\section{Isoelectronic scaling of $n=4$ to $n=4$ resonance transitions}

Palladium-like ions have 46 electrons. From Nd$^{14+}$ to Gd$^{18+}$ the resonance transition $4d^{10}\,{}^1S\to4d^9 4f\,{}^1P$ leaves every principal quantum number unchanged. Its leading dependence on the effective charge follows from a rescaling of lengths and from degenerate perturbation theory.

\subsection*{Premises and conventions}

The electron number $N=46$ is fixed, the nucleus is an infinitely heavy point charge $Ze$, and the Hamiltonian is nonrelativistic:
\begin{equation}
H=\sum_i\left(-\frac{\hbar^2}{2m}\nabla_i^2-\frac{Ze^2}{4\pi\varepsilon_0 r_i}\right)+\sum_{i<j}\frac{e^2}{4\pi\varepsilon_0 r_{ij}} .
\label{eq:H}
\end{equation}
Radiation is treated in the electric-dipole approximation. The effective charge is
\begin{equation}
\zeta\equiv Z_{\mathrm{eff}}=Z-\sigma ,
\end{equation}
with one screening constant $\sigma$ for all electrons and all ions of the sequence. Scaling laws refer to the leading term for large $\zeta$ of the model defined by \eqref{eq:H}. The Bohr radius $a_0$ and the Hartree energy $E_h$ satisfy
\begin{equation}
E_h=\frac{\hbar^2}{ma_0^2}=\frac{e^2}{4\pi\varepsilon_0a_0}.
\label{eq:units}
\end{equation}

\subsection*{Rescaling the Hamiltonian}

Set $\mathbf r_i=a_0\boldsymbol\rho_i/\zeta$. The kinetic energy acquires the factor $\zeta^2E_h$ and each inverse distance the factor $\zeta/a_0$. Since $Z=\zeta+\sigma$, the nuclear attraction of one electron is $-E_h(\zeta^2+\sigma\zeta)/\rho_i$. Hence
\begin{equation}
H=E_h\zeta^2\left(h_0+\frac1\zeta\,v\right),
\label{eq:scaled}
\end{equation}
\begin{equation}
h_0=\sum_i\left(-\frac12\nabla_{\rho_i}^2-\frac1{\rho_i}\right),\qquad
v=\sum_{i<j}\frac1{\rho_{ij}}-\sigma\sum_i\frac1{\rho_i}.
\end{equation}
Neither $h_0$ nor $v$ depends on $Z$. The nuclear charge enters through the prefactor and through the perturbation parameter $1/\zeta$.

\subsection*{Transition energy}

The eigenvalues of $h_0$ for bound electrons are $-\sum_i1/(2n_i^2)$. Its lowest eigenvalue for 46 electrons has 2, 8 and 18 electrons in the full shells $n=1,2,3$, and the remaining 18 electrons in the 32 spin orbitals of $n=4$. Moving any electron to a higher shell or to the continuum raises the energy, so this eigenvalue is isolated and has finite degeneracy. Both $4d^{10}$ and $4d^94f$, with filled $4s$ and $4p$ subshells, belong to it.

The Coulomb terms in $v$ are relatively bounded with respect to $h_0$ with bound zero. Kato's perturbation theory therefore applies for sufficiently small $1/\zeta$. Let $P$ project onto the degenerate space. The first-order energies $w_a$ are the eigenvalues of $PvP$:
\begin{equation}
PvP\,\psi_a=w_a\psi_a,\qquad
E_a=E_h\left[\zeta^2\varepsilon_0^{(0)}+\zeta w_a+O(1)\right],
\label{eq:E}
\end{equation}
where $\varepsilon_0^{(0)}$ is the common eigenvalue of $h_0$. The states $\psi_a$ may mix configurations within the degenerate space, but the mixing coefficients are independent of $Z$. Assume that the two values $w_l$ and $w_u$ belonging to the transition are simple, apart from magnetic degeneracy, within their respective sectors of $L$, $S$ and parity. The zeroth-order states are then fixed by $PvP$.

The choice of $\sigma$ does not affect them. Within the degenerate space, the one-electron operator $\sum_i1/\rho_i$ connects orbitals of equal $n$. It is a rotational scalar and independent of spin, so it also preserves $l$, $m_l$ and $m_s$. The virial theorem for $h_0$ gives $\langle1/\rho\rangle=1/n^2$ for every $l$. Therefore
\begin{equation}
P\sum_i\frac1{\rho_i}P=\left(2+\frac84+\frac{18}{9}+\frac{18}{16}\right)P=\frac{57}{8}P .
\end{equation}
This term shifts all $w_a$ equally and leaves $\psi_a$ unchanged. With $\Delta w=w_u-w_l>0$, subtraction of the two energies in \eqref{eq:E} cancels the $\zeta^2$ term:
\begin{equation}
\boxed{\Delta E=E_h\,\Delta w\,\zeta+O(1)E_h .}
\label{eq:gap}
\end{equation}
The coefficient $\Delta w$ is independent of both $Z$ and $\sigma$. The vacuum wavelength $\lambda=hc/\Delta E$ consequently has a leading term proportional to $\zeta^{-1}$.

\subsection*{Line strength}

Let $\mathbf D=-e\sum_i\mathbf r_i$. The line strength is the sum over all magnetic states of both levels,
\begin{equation}
S=\sum_{M_l,M_u}\left|\langle u M_u|\mathbf D|l M_l\rangle\right|^2 .
\end{equation}
The change of coordinates is unitary when the wavefunctions are multiplied by the corresponding Jacobian factor. It therefore leaves inner products unchanged and gives $\mathbf D=-(ea_0/\zeta)\sum_i\boldsymbol\rho_i$. The bound states decay exponentially, and their perturbation expansion also holds with a sufficiently weak exponential weight. The dipole matrix elements can thus be expanded in $1/\zeta$. With
\begin{equation}
s=\sum_{M_l,M_u}\left|\left\langle\psi_{uM_u}\left|\sum_i\boldsymbol\rho_i\right|\psi_{lM_l}\right\rangle\right|^2\ne0,
\end{equation}
the result is
\begin{equation}
\boxed{S=\frac{e^2a_0^2s}{\zeta^2}\left[1+O(\zeta^{-1})\right].}
\label{eq:S}
\end{equation}

\subsection*{Oscillator strength and decay rate}

Let $g_l$ and $g_u$ be the degeneracies of the lower and upper levels. The absorption oscillator strength, averaged over the lower states and summed over the upper states, is
\begin{equation}
f=\frac{2m\,\Delta E\,S}{3\hbar^2e^2g_l}.
\label{eq:fdef}
\end{equation}
Inserting \eqref{eq:gap} and \eqref{eq:S}, and using $mE_ha_0^2/\hbar^2=1$, gives
\begin{equation}
\boxed{f=\frac{2s\,\Delta w}{3g_l}\,\frac1\zeta\left[1+O(\zeta^{-1})\right].}
\label{eq:f}
\end{equation}
Fermi's golden rule gives the spontaneous decay rate from the upper level to the lower level, summed over photon directions and polarizations:
\begin{equation}
A=\frac{(\Delta E)^3S}{3\pi\varepsilon_0\hbar^4c^3g_u}.
\label{eq:Adef}
\end{equation}
The cube of the energy contributes $\zeta^3$, and the line strength contributes $\zeta^{-2}$. With $e^2=4\pi\varepsilon_0\alpha\hbar c$ and $c=a_0E_h/(\hbar\alpha)$, where $\alpha$ is the fine-structure constant,
\begin{equation}
\boxed{A=\frac{4\alpha^3E_h}{3\hbar g_u}\,s(\Delta w)^3\,\zeta\left[1+O(\zeta^{-1})\right].}
\label{eq:A}
\end{equation}
Thus the leading powers of $Z_{\mathrm{eff}}$ are $1$ for energy, $-2$ for line strength, $-1$ for absorption oscillator strength and $1$ for decay rate. Replacing $\sigma$ by another constant changes $\zeta$ by a relative amount of order $\zeta^{-1}$ and preserves these powers.

\subsection*{Numerical illustration: Nd$^{14+}$ to Gd$^{18+}$}

Consider a model that retains the leading terms and represents the two levels by the single configurations $4d^{10}$ and $4d^94f$. The model has an assumed screening constant $\sigma=39$ and an assumed energy coefficient $\Delta w=0.27$. Its dipole coefficient $s$ follows from hydrogenic orbitals.

In the coordinate $\rho$, the radial functions are proportional to
\begin{equation}
R_{4d}\propto\rho^2(12-\rho)e^{-\rho/4},\qquad
R_{4f}\propto\rho^3e^{-\rho/4}.
\end{equation}
After normalization with $\int_0^\infty R^2\rho^2d\rho=1$ and positive signs near the origin,
\begin{equation}
I=\int_0^\infty R_{4f}R_{4d}\rho^3\,d\rho=-6\sqrt7 .
\end{equation}
For the $z$ component, the squared angular matrix element between $4d$ and $4f$ orbitals of equal $m$ is $(9-m^2)/35$. Its sum over $m=-2,\ldots,2$ is 1. Rotational symmetry gives the same sum for each of the three components, and the filled subshell contains both spin projections. The total squared dipole coefficient is therefore $6I^2$. The dipole operator is an orbital vector and independent of spin, so from ${}^1S$ it reaches ${}^1P$ terms. The configuration $4d^94f$ contains one such term, which receives the whole sum:
\begin{equation}
s=6I^2=1512,\qquad g_l=1,\qquad g_u=3.
\end{equation}
For Nd$^{14+}$, $\zeta=60-39=21$. Equations \eqref{eq:gap}, \eqref{eq:S}, \eqref{eq:f} and \eqref{eq:A} give the first row below; the other rows follow by increasing $Z$ in unit steps.

\begin{center}
\begin{tabular}{lcccccc}
\hline
Ion & $\zeta$ & $\Delta E$ (eV) & $\lambda$ (nm) & $S/(e^2a_0^2)$ & $f$ & $A$ ($10^{12}\,\mathrm{s}^{-1}$)\\
\hline
Nd$^{14+}$ & 21 & 154 & 8.04 & 3.43 & 13.0 & 4.46\\
Pm$^{15+}$ & 22 & 162 & 7.67 & 3.12 & 12.4 & 4.67\\
Sm$^{16+}$ & 23 & 169 & 7.34 & 2.86 & 11.8 & 4.89\\
Eu$^{17+}$ & 24 & 176 & 7.03 & 2.62 & 11.3 & 5.10\\
Gd$^{18+}$ & 25 & 184 & 6.75 & 2.42 & 10.9 & 5.31\\
\hline
\end{tabular}
\end{center}

These values belong to the model with the assumed $\sigma$ and $\Delta w$. From its first to its last ion, the transition energy and decay rate are multiplied by 1.19, the line strength by 0.706, and the absorption oscillator strength by 0.840.

How do the four quantities change relative to one another along the sequence? The plot shows the leading term of each, divided by its value for Nd$^{14+}$, against $\zeta$, with $\sigma=39$, $\Delta w=0.27$ and $s=1512$ held fixed. The transition energy and decay rate rise along one common line, while the line strength falls more steeply than the absorption oscillator strength.

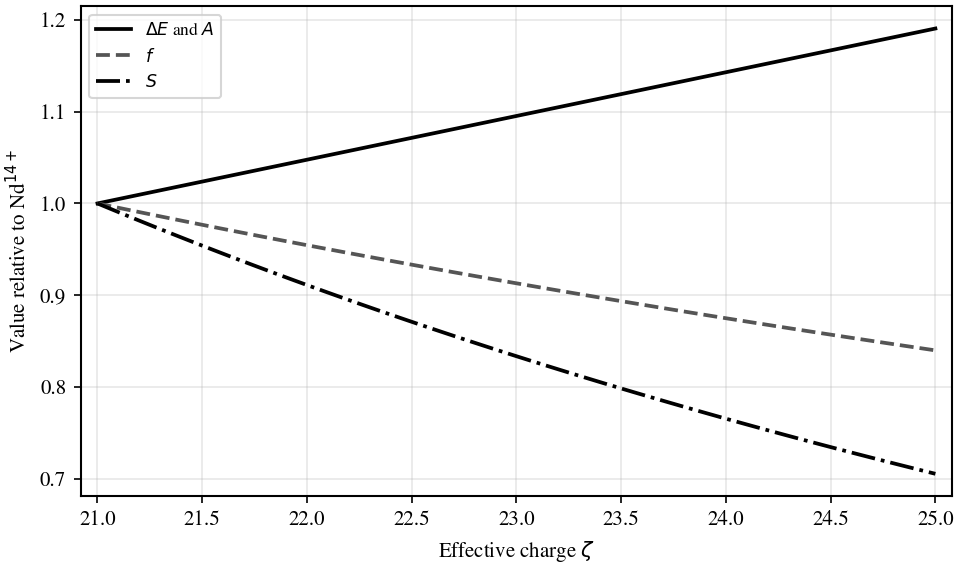

